Question: Why does a uniform heated solid run cooler than my stack of ten tiers?

I am modelling 10 monolithic tiers embedded in silicon dioxide. Each tier releases 20 W/cm² over its whole area. The oxide between neighbouring tiers, and between the lowest tier and the heat sink, is 500 nm thick. I assume an oxide conductivity of 1 W/(m K), so my temperatures belong to this model stack. The top is insulated.

A resistor ladder with one node per tier puts the top tier 5.50 K above the sink. I then replaced the stack by one solid of the same height and conductivity, with the same total heat spread evenly through it. Its hottest point is 5 K above the sink. Is this a bug, or does the replacement itself cost that much? If so, how does the error depend on the number of tiers?

Answer

It is not a bug. For N equally heated tiers the uniform solid underestimates the peak rise by the fraction 1/(N + 1) of the tiered value. For your stack that is 9.09 percent. Below are two derivations, one from local heat balances and one from adding up the sources.

SYMBOLS AND CONVENTIONS

q = heat released by one tier per unit area
d = spacing between neighbouring tiers, and from the sink to tier 1
k = conductivity of the material between the tiers
R = d/k = thermal resistance of one spacing, times area
z = height above the sink
L = Nd = height of the stack

Tiers are numbered n = 1 to N from the sink upwards, and tier n is a plane at z = nd. All temperatures are rises above the sink. I write θ(n) for the rise of tier n in the real stack and u(z) for the rise in the uniform solid.

The uniform solid fills 0 < z < L, has conductivity k, and releases q/d per unit volume. Its total heat per unit area is (q/d)L = Nq, the same as that of the stack.

DERIVATION 1: LOCAL HEAT BALANCES

Step 1. The tiers.

In steady state, the heat leaving tier n downwards equals its own heat plus what arrives from tier n + 1:

[θ(n) − θ(n−1)]/R = q + [θ(n+1) − θ(n)]/R, for n = 1 to N − 1.

Rearranged, this is

θ(n+1) − 2θ(n) + θ(n−1) = −qR.

There are two end conditions. The sink gives θ(0) = 0. The top tier receives nothing from above, so it sends down its own heat alone:

θ(N) − θ(N−1) = qR.

A sequence whose second difference is zero is linear in n, and the second difference of n² is 2. The general solution with θ(0) = 0 is therefore

θ(n) = An − qRn²/2.

Since N² − (N−1)² = 2N − 1, the top condition reads

A − qR(2N − 1)/2 = qR, which gives A = qR(2N + 1)/2.

Hence

θ(n) = qR n(2N + 1 − n)/2.

The step from tier n − 1 to tier n is qR(N − n + 1), which is positive, so the top tier is the hottest:

θ(N) = qR N(N + 1)/2.

Step 2. The uniform solid.

The balance for a thin slice is

k u″(z) = −q/d, with u(0) = 0 and u′(L) = 0.

Integrating once from z up to L gives

u′(z) = q(L − z)/(kd).

This is positive below the top, so the peak is at z = L. Integrating again from the sink gives

u(z) = q(Lz − z²/2)/(kd).

At the height of tier n, with L = Nd and R = d/k, this becomes

u(nd) = qR n(2N − n)/2.

The peak is

u(L) = qR N²/2.

Step 3. The comparison.

Subtracting the two profiles at the same height leaves

θ(n) − u(nd) = qR n/2.

The error grows in proportion to height. At the top it is qRN/2, and as a fraction of the tiered peak it is

(qRN/2) / [qR N(N + 1)/2] = 1/(N + 1).

The two profiles are parabolas with the same curvature and the same zero at the sink. They differ in where they level off. Treat n as continuous in θ(n), and its slope vanishes at n = N + 1/2. The slope of u vanishes at z = Nd. The uniform solid levels off half a spacing too early.

The plot below shows both profiles for your stack of 10 tiers, with q = 20 W/cm², d = 500 nm and k = 1 W/(m K). The curves start together at the sink and draw apart with height, until the uniform solid ends 0.500 K below the top tier.

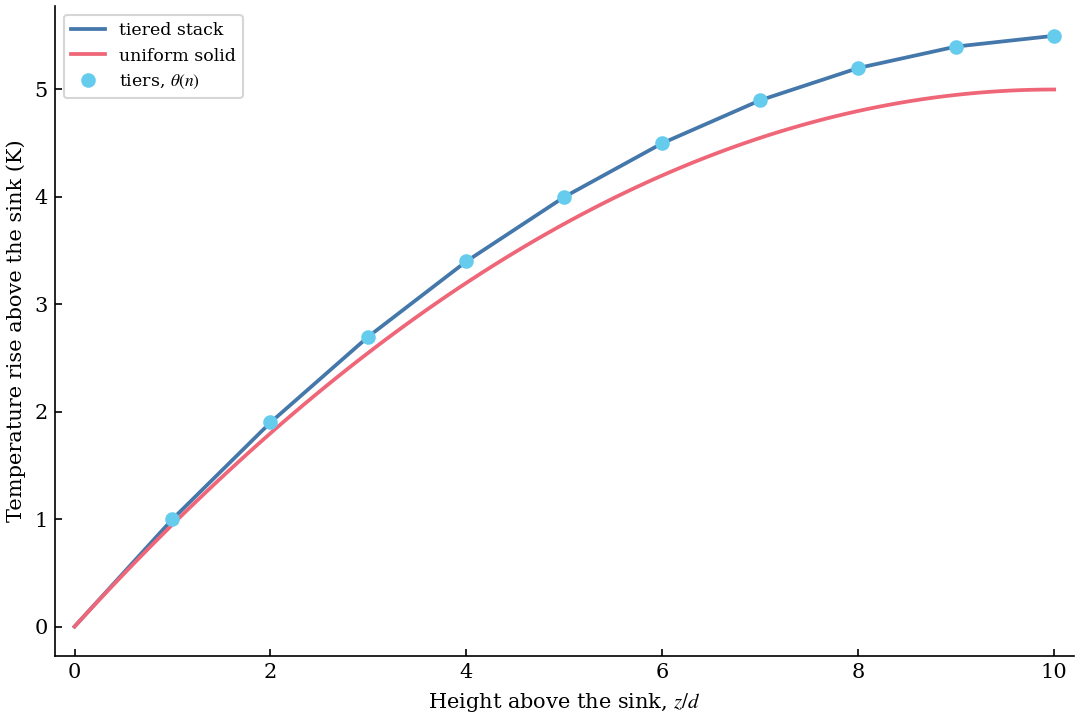

DERIVATION 2: ADDING UP THE SOURCES

This route finds the peak without solving for the temperature profile of the fully heated stack.

Step 1. One source.

Let a single plane at height s release heat p per unit area. The top is insulated, so all of p flows down to the sink. Below the plane the flux is p and the temperature rises linearly with height. Above the plane the flux is zero and the temperature is constant. The rise at height z is therefore

p · min(z, s)/k.

At the top of the stack, where z = L, this is ps/k. Each source counts there in proportion to its height above the sink.

Step 2. The tiers.

The conduction equation is linear for constant k, so the rises from separate sources add. Tier j sits at s = jd and contributes qjd/k = qRj to the top temperature. The total is

θ(N) = qR(1 + 2 + … + N) = qR N(N + 1)/2.

Step 3. The uniform solid.

Smearing takes the heat of tier j and spreads it evenly over the cell below it, from (j − 1)d to jd. A slice of thickness ds releases q ds/d and contributes (q/d)(s/k) ds at the top. Over the cell this integrates to

(q/kd) · [j²d² − (j − 1)²d²]/2 = qR(j − 1/2).

The tier itself contributed qRj. Smearing lowers the mean height of its heat by half a spacing, and so removes qR/2 from the peak. This loss is the same for every tier.

Step 4. The comparison.

N tiers lose NqR/2 in total, so the peak of the uniform solid is

u(L) = qR N(N + 1)/2 − qRN/2 = qR N²/2.

The fraction lost is

(NqR/2) / [qR N(N + 1)/2] = 1/(N + 1).

The same argument gives the error at any tier n. For a source in a cell above tier n, min(z, s) equals nd whether its heat is smeared or not, so it causes no error there. Each of the n sources at or below tier n loses qR/2. The sum is nqR/2, in agreement with Derivation 1.

YOUR STACK IN NUMBERS

One spacing has R = 5.00 × 10⁻⁷ m² K/W, so qR = 0.100 K. The formulas give these rises above the sink:

Tier 1: stack 1 K, uniform solid 0.950 K, underestimate 5 percent
Tier 5: stack 4 K, uniform solid 3.75 K, underestimate 6.25 percent
Tier 10: stack 5.50 K, uniform solid 5 K, underestimate 9.09 percent

At tier n the fractional error is

(qRn/2) / [qR n(2N + 1 − n)/2] = 1/(2N + 1 − n).

It rises from 1/(2N) at the lowest tier to 1/(N + 1) at the top. Neither q nor R appears in it, so the percentages do not depend on the conductivity you assumed. The temperatures in kelvin do.

To keep the peak underestimate at or below a fraction ε, you need N ≥ 1/ε − 1. For 5 percent that means at least 19 tiers.

HOW TO REPAIR THE UNIFORM MODEL

Insert an unheated layer of thickness d/2 and conductivity k between the sink and the heated solid. The entire flux Nq crosses its resistance R/2, which raises everything above it by NqR/2. The new peak is

qRN²/2 + qRN/2 = qR N(N + 1)/2,

which is the tiered value. In terms of Derivation 2, the layer lifts all the smeared heat by half a spacing and so restores its mean height. For your stack the layer is 250 nm thick and adds 0.500 K.

If you need the peak alone, you can instead multiply the peak rise of the unmodified solid by (N + 1)/N.

WHAT EACH ROUTE ASSUMES

Both routes share these premises:

• The state is steady and heat flows vertically, with each tier heated evenly over its area.
• The sink face has a fixed temperature and the top is insulated.
• Each tier is a plane with no thermal resistance of its own.
• Every spacing has the same resistance R, including the one next to the sink.
• The uniform solid starts at the sink face, has height Nd and conductivity d/R, and carries the same total heat as the stack.

Derivation 1 also assumes that every tier releases the same q. That makes the right-hand side of the difference equation constant and its solution a parabola. It uses constant R and k to turn each flux balance into an equation for temperature. In return it delivers the whole profile, and with it the position of the peak.

Derivation 2 rests on superposition, which requires k to be independent of temperature. It takes the top as the place where the temperatures are compared. This is the hottest place in both models, because with an insulated top and positive sources no heat flows upwards, so temperature never falls with height.

Derivation 2 also takes equal tier powers, from its Step 2 on, but its source-by-source argument carries over to unequal ones. Suppose tier j releases q(j), and its heat is smeared over its own cell. Each tier then loses q(j)R/2 from the peak, and the total loss is

(R/2) · [q(1) + q(2) + … + q(N)].

The absolute error thus depends on the total heat and not on how it is shared among the tiers. The tiered peak is R · [1·q(1) + 2·q(2) + … + N·q(N)], which does depend on the sharing. The ratio of the two becomes 1/(N + 1) when all the q(j) are equal.